## Bias of the recrystallised fraction read from resistance

A plated copper film transforms from a fine-grained initial state of resistivity $\rho_i$ to a recrystallised final state of resistivity $\rho_f<\rho_i$. The following premises hold throughout.

- The film has uniform, constant thickness. Each region extends through the full thickness, so the current flows in two dimensions and the area fraction $X$ of recrystallised material is also its volume fraction.
- Each region obeys Ohm's law $\mathbf E=\rho\,\mathbf j$ with a scalar resistivity $\rho_i$ or $\rho_f$, and the borders between regions add no resistance.
- All resistances of one data set are taken at the same temperature.

The contrast is defined with the mean of the two end values:

$$\Delta=\rho_i-\rho_f,\qquad \bar\rho=\tfrac12(\rho_i+\rho_f),\qquad d=\frac{\Delta}{\bar\rho},\qquad 0<d<2 .$$

Hence $\rho_i=\bar\rho(1+d/2)$ and $\rho_f=\bar\rho(1-d/2)$. The effective resistivity $\rho_e$ links the area averages of field and current density, $\langle\mathbf E\rangle=\rho_e\langle\mathbf j\rangle$.

### Problem 1. The linear scale and two layered films

The apparent fraction is the completed share of the total resistance drop,

$$X_{\rm app}=\frac{R_i-R}{R_i-R_f}.$$

Express the bias $B=X_{\rm app}-X$ through $\rho_e$. Evaluate it for a film made of parallel stripes of the two states, with the current (a) across the stripes and (b) along them.

**Solution.** At fixed film dimensions $R$ is proportional to $\rho_e$, so $X_{\rm app}=(\rho_i-\rho_e)/\Delta$. The area average of the resistivity is

$$m=(1-X)\rho_i+X\rho_f=\rho_i-X\Delta .$$

Subtracting $X=(\rho_i-m)/\Delta$ gives

$$B=\frac{m-\rho_e}{\Delta}.$$

The linear scale is therefore unbiased precisely when the effective resistivity equals the area average.

(a) Across the stripes the current density is uniform and the fields average, so $\rho_e=m$ and $B=0$.

(b) Along the stripes the field is uniform and the conductivities average:

$$\rho_e=\left[\frac{1-X}{\rho_i}+\frac{X}{\rho_f}\right]^{-1}=\frac{\rho_i\rho_f}{m'},\qquad m'=(1-X)\rho_f+X\rho_i .$$

Multiplying out, $m\,m'-\rho_i\rho_f=X(1-X)\Delta^2$. With $m'=\bar\rho\,[1+(X-\tfrac12)d]$ this yields

$$B=\frac{X(1-X)\,d}{1+(X-\frac12)d}=X(1-X)\,d+O(d^2).$$

The same $X$ and the same $d$ thus give different readings for different arrangements. An isotropic film needs its own calculation.

### Problem 2. Effective resistivity to second order

Write $\rho(\mathbf r)=m+\delta(\mathbf r)$ with $\langle\delta\rangle=0$. Take a large periodic cell and find $\rho_e$ to second order in $\delta$ for an isotropic arrangement in two dimensions.

**Solution.** Hold the average current density $\mathbf J$ fixed and set $\mathbf j=\mathbf J+\mathbf j_1+\dots$, where $\mathbf j_1$ is of first order in $\delta$ and has zero average. Steady flow requires $\nabla\cdot\mathbf j_1=0$. The field must be free of curl, and its first-order part is

$$\mathbf E_1=m\,\mathbf j_1+\delta\,\mathbf J .$$

Expand $\delta=\sum_{\mathbf k\neq0}\delta_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$ and let $\hat{\mathbf k}$ be the unit vector along $\mathbf k$. Zero divergence makes the Fourier component of $\mathbf j_1$ perpendicular to $\hat{\mathbf k}$. Zero curl makes the component of $\mathbf E_1$ parallel to $\hat{\mathbf k}$, so its perpendicular part vanishes. Together,

$$\mathbf j_{1,\mathbf k}=-\frac{\delta_{\mathbf k}}{m}\left[\mathbf J-\hat{\mathbf k}(\hat{\mathbf k}\cdot\mathbf J)\right].$$

The average field is $\langle\mathbf E\rangle=m\mathbf J+\langle\delta\,\mathbf j_1\rangle+\dots$, hence

$$\langle\mathbf E\rangle=m\mathbf J-\frac1m\sum_{\mathbf k\ne0}|\delta_{\mathbf k}|^2\left[\mathbf J-\hat{\mathbf k}(\hat{\mathbf k}\cdot\mathbf J)\right]+O(\delta^3).$$

The tensor $\sum|\delta_{\mathbf k}|^2\,\hat{\mathbf k}\hat{\mathbf k}$ has trace $\sum|\delta_{\mathbf k}|^2=\langle\delta^2\rangle$. For an isotropic arrangement it is a multiple of the unit tensor, and in two dimensions that multiple is $\langle\delta^2\rangle/2$. Therefore

$$\rho_e=m-\frac{\langle\delta^2\rangle}{2m}+O(\delta^3).$$

The stripes of Problem 1 check the intermediate formula. All their wave vectors lie across the stripes. The bracket then vanishes for current across the stripes and equals $\mathbf J$ for current along them. The second-order reductions are $0$ and $\langle\delta^2\rangle/m$, and the isotropic value is their mean.

### Problem 3. The bias to first order in the contrast

Insert the two-state statistics and find $X_{\rm app}$ to first order in $d$. Locate the largest bias at this order.

**Solution.** The deviation $\delta$ equals $\rho_i-m=X\Delta$ on the area fraction $1-X$, and $\rho_f-m=-(1-X)\Delta$ on the area fraction $X$. Its variance is

$$\langle\delta^2\rangle=(1-X)X^2\Delta^2+X(1-X)^2\Delta^2=X(1-X)\Delta^2 .$$

With $B=(m-\rho_e)/\Delta$ from Problem 1,

$$B=\frac{X(1-X)\Delta}{2m}+O(d^2).$$

Since $m=\bar\rho\,[1+(\tfrac12-X)d]$, replacing $m$ by $\bar\rho$ changes $B$ at order $d^2$. The result is

$$\boxed{X_{\rm app}=X+\tfrac12X(1-X)\,d+O(d^2)}$$

The first-order bias is positive for $0<X<1$: the resistance runs ahead of the transformed area. The product $X(1-X)$ is largest at $X=\tfrac12$, where it equals $\tfrac14$, so the first-order bias peaks at $d/8$.

A reading is corrected by solving for $X$. Replacing $X$ by $X_{\rm app}$ inside the term already proportional to $d$ costs an error of order $d^2$, so

$$X=X_{\rm app}-\tfrac12X_{\rm app}(1-X_{\rm app})\,d+O(d^2).$$

### Problem 4. A second route through duality

Show that exchanging the two states in a fixed isotropic geometry changes $\rho_e$ into $\rho_i\rho_f/\rho_e$. Use this to confirm the coefficient of Problem 3, and find the bias at $X=\tfrac12$ without expansion when the exchange leaves $\rho_e$ unchanged.

**Solution.** Let $\mathsf Q$ rotate vectors in the plane by a right angle. Rotation turns a divergence-free field into a curl-free one and the reverse. From a solution $(\mathbf E,\mathbf j)$ form

$$\mathbf E^*=c\,\mathsf Q\mathbf j,\qquad \mathbf j^*=\frac1c\,\mathsf Q\mathbf E,\qquad c^2=\rho_i\rho_f .$$

These fields satisfy $\mathbf E^*=(c^2/\rho)\,\mathbf j^*$. The local resistivity $c^2/\rho$ equals $\rho_f$ where $\rho=\rho_i$, and $\rho_i$ where $\rho=\rho_f$, so the starred fields solve the exchanged film. Averaging gives $\langle\mathbf E^*\rangle=(c^2/\rho_e)\langle\mathbf j^*\rangle$, which is the stated relation.

Now let $\rho_e=\bar\rho\,g(d)$ at fixed geometry. The exchange reverses the sign of $d$ and keeps $\bar\rho$, so

$$g(d)\,g(-d)=\frac{\rho_i\rho_f}{\bar\rho^2}=1-\frac{d^2}{4}.$$

Write $g=1+a_1d+a_2d^2+a_3d^3+\dots$ To first order $\rho_e=m$, hence $a_1=\tfrac12-X$. The terms in $d^2$ require $2a_2-a_1^2=-\tfrac14$, so

$$a_2=\tfrac12\left[(\tfrac12-X)^2-\tfrac14\right]=-\tfrac12X(1-X).$$

The apparent fraction is

$$X_{\rm app}=\frac{1+d/2-g(d)}{d}=X+\tfrac12X(1-X)\,d-a_3d^2+\dots,$$

in agreement with Problem 3.

At $X=\tfrac12$, let the two states be arranged in statistically equivalent ways, so that the exchange leaves $\rho_e$ unchanged. Then $\rho_e=\sqrt{\rho_i\rho_f}$, and

$$B_{\rm sym}=\frac{1-\sqrt{1-d^2/4}}{d}=\frac d8+\frac{d^3}{128}+\dots$$

The term in $d^2$ is absent in this symmetric case.

### Problem 5. Islands, networks and bounds

Find the bias at finite contrast for a plane filled with coated disks of all sizes, each with the same area ratio of core to whole disk. Treat (a) recrystallised cores in fine-grained coats and (b) fine-grained cores in recrystallised coats. State what follows for any isotropic film.

**Solution.** (a) Place one disk of outer radius $1$ and core radius $\sqrt X$ in a medium of resistivity $\rho_e$ that carries a uniform field. In polar coordinates take the potential proportional to

$$A\,r\cos\theta\ \text{(core)},\qquad \left(Br+\frac Cr\right)\cos\theta\ \text{(coat)},\qquad r\cos\theta\ \text{(outside)},$$

where in this problem $A$, $B$ and $C$ are amplitudes. Continuity of potential and of normal current at the core gives

$$A=B+\frac CX,\qquad \frac{A}{\rho_f}=\frac1{\rho_i}\left(B-\frac CX\right)\quad\Rightarrow\quad \frac CB=-X\,\frac{\rho_i-\rho_f}{\rho_i+\rho_f}=-\frac{Xd}{2}.$$

At the outer edge $B+C=1$ and $(B-C)/\rho_i=1/\rho_e$. With these values the disk leaves the outside field undisturbed. Such disks can then fill the plane without changing its effective resistivity

$$\rho_e=\rho_i\,\frac{1-Xd/2}{1+Xd/2}.$$

Insertion into $X_{\rm app}=(\rho_i-\rho_e)/\Delta$ yields

$$X_{\rm app}=\frac{X(1+d/2)}{1+Xd/2},\qquad B_{\rm isl}=\frac{\frac12X(1-X)d}{1+Xd/2}.$$

(b) Exchanging the roles of the states replaces $X$ by $1-X$ and $d$ by $-d$, and the untransformed share $1-X_{\rm app}$ takes the place of $X_{\rm app}$. Hence

$$1-X_{\rm app}=\frac{(1-X)(1-d/2)}{1-(1-X)d/2},\qquad B_{\rm net}=\frac{\frac12X(1-X)d}{1-(1-X)d/2}.$$

By the Hashin–Shtrikman theorem for isotropic two-phase mixtures in two dimensions, these two geometries give the largest and the smallest $\rho_e$ at given $X$. Consequently

$$B_{\rm isl}\le B\le B_{\rm net}.$$

For $0<X<1$ the denominators obey $1+Xd/2>1>1-(1-X)d/2$. The first-order bias $\tfrac12X(1-X)d$ therefore lies between the bounds throughout $0<d<2$. The bounds differ from it at order $d^2$, by $-\tfrac14X^2(1-X)d^2$ and $+\tfrac14X(1-X)^2d^2$. At that order the reading depends on which state surrounds the other.

Setting the derivatives with respect to $X$ to zero locates the peaks. With $s=\sqrt{1+d/2}$ and $t=\sqrt{1-d/2}$,

$$X_{\rm isl}^{\rm peak}=\frac1{1+s},\quad B_{\rm isl}^{\rm peak}=\frac{d/2}{(1+s)^2};\qquad X_{\rm net}^{\rm peak}=\frac t{1+t},\quad B_{\rm net}^{\rm peak}=\frac{d/2}{(1+t)^2}.$$

Since $s>1$ and $t<1$, both peaks lie below $X=\tfrac12$.

### Problem 6. A copper film at 77 K with a 40 percent drop

The resistance of a copper film, measured at 77 K before and after complete recrystallisation, falls by 40 percent.

(a) Find $d$ and test the first-order bias at half transformation.

(b) A partly transformed film, also measured at 77 K, has completed half of the resistance drop. Find its recrystallised fraction.

(c) Find the first-order bias at half transformation when the same film is measured warm. Assume that warming adds the same phonon resistivity to both states, equal to 0.8 times the value of $\rho_i$ at 77 K.

**Solution.** (a) Let $p=(R_i-R_f)/R_i$ be the fractional drop. Then $\rho_f=(1-p)\rho_i$, and

$$d=\frac{p}{1-p/2}.$$

This gives $d=$ 0.500. The contrast is larger than $p$ because its denominator is the mean resistivity and not the initial one. The first-order bias at $X=\tfrac12$ is $d/8=$ 0.0625. The formulas of Problem 5 give the following comparison.

| Description | Bias at $X=\tfrac12$ | $X$ at the peak | Peak bias |
|---|---:|---:|---:|
| First order in $d$ | 0.0625 | 1/2 | 0.0625 |
| Recrystallised islands, $B_{\rm isl}$ | 0.0556 | 0.472 | 0.0557 |
| Recrystallised network, $B_{\rm net}$ | 0.0714 | 0.464 | 0.0718 |

For the symmetric arrangement of Problem 4 the bias at half transformation is $B_{\rm sym}=$ 0.0635. The first-order value falls short of it by 1.6 percent of $B_{\rm sym}$. For other isotropic arrangements the two bounds in the table set the possible range at $X=\tfrac12$.

The first-order bias is compared with the bounds $B_{\rm isl}$ and $B_{\rm net}$ over the whole range of $X$, at the fixed contrast $d=$ 0.500. It lies between them throughout the transformation, and all three curves vanish at both ends. The peaks of the two bounds sit slightly below $X=\tfrac12$.

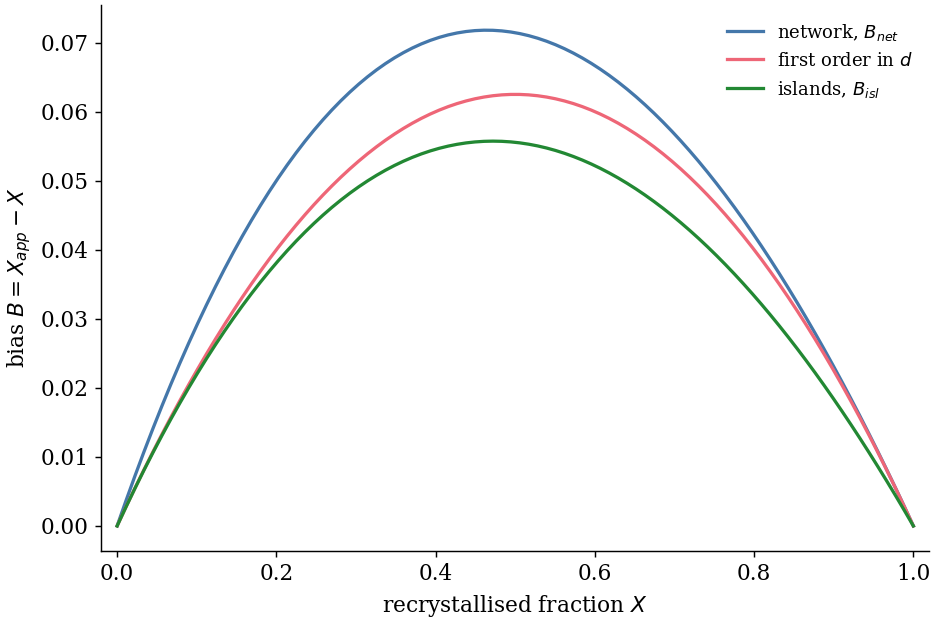

(b) The reading is $X_{\rm app}=\tfrac12$. The first-order correction gives

$$X=\tfrac12-\frac d8,$$

which is 0.438. Solving the two finite-contrast relations of Problem 5 for $X$ gives

$$X_{\rm isl}=\frac{X_{\rm app}}{1+(1-X_{\rm app})d/2},\qquad X_{\rm net}=\frac{X_{\rm app}(1-d/2)}{1-X_{\rm app}d/2}.$$

Their values are 0.444 and 0.429. Both relations rise monotonically with $X$, so the bounds on the reading turn into bounds on the fraction: every isotropic arrangement with this reading has $X$ between 0.429 and 0.444. The first-order result lies inside this interval. An isotropic film that has completed half of its resistance drop has transformed less than half of its area.

(c) The common addition cancels in $\Delta$ and raises $\bar\rho$. Let $q$ be the addition divided by the cold $\rho_i$. The warm contrast is

$$d_w=\frac{p}{1-p/2+q},$$

which is 0.250 in this model. The first-order bias at half transformation becomes $d_w/8=$ 0.0312, compared with 0.0625 at 77 K. Under the assumption of a common addition, cooling enlarges the fractional resistance drop and, by the same change of the mean resistivity, the bias of the linear scale.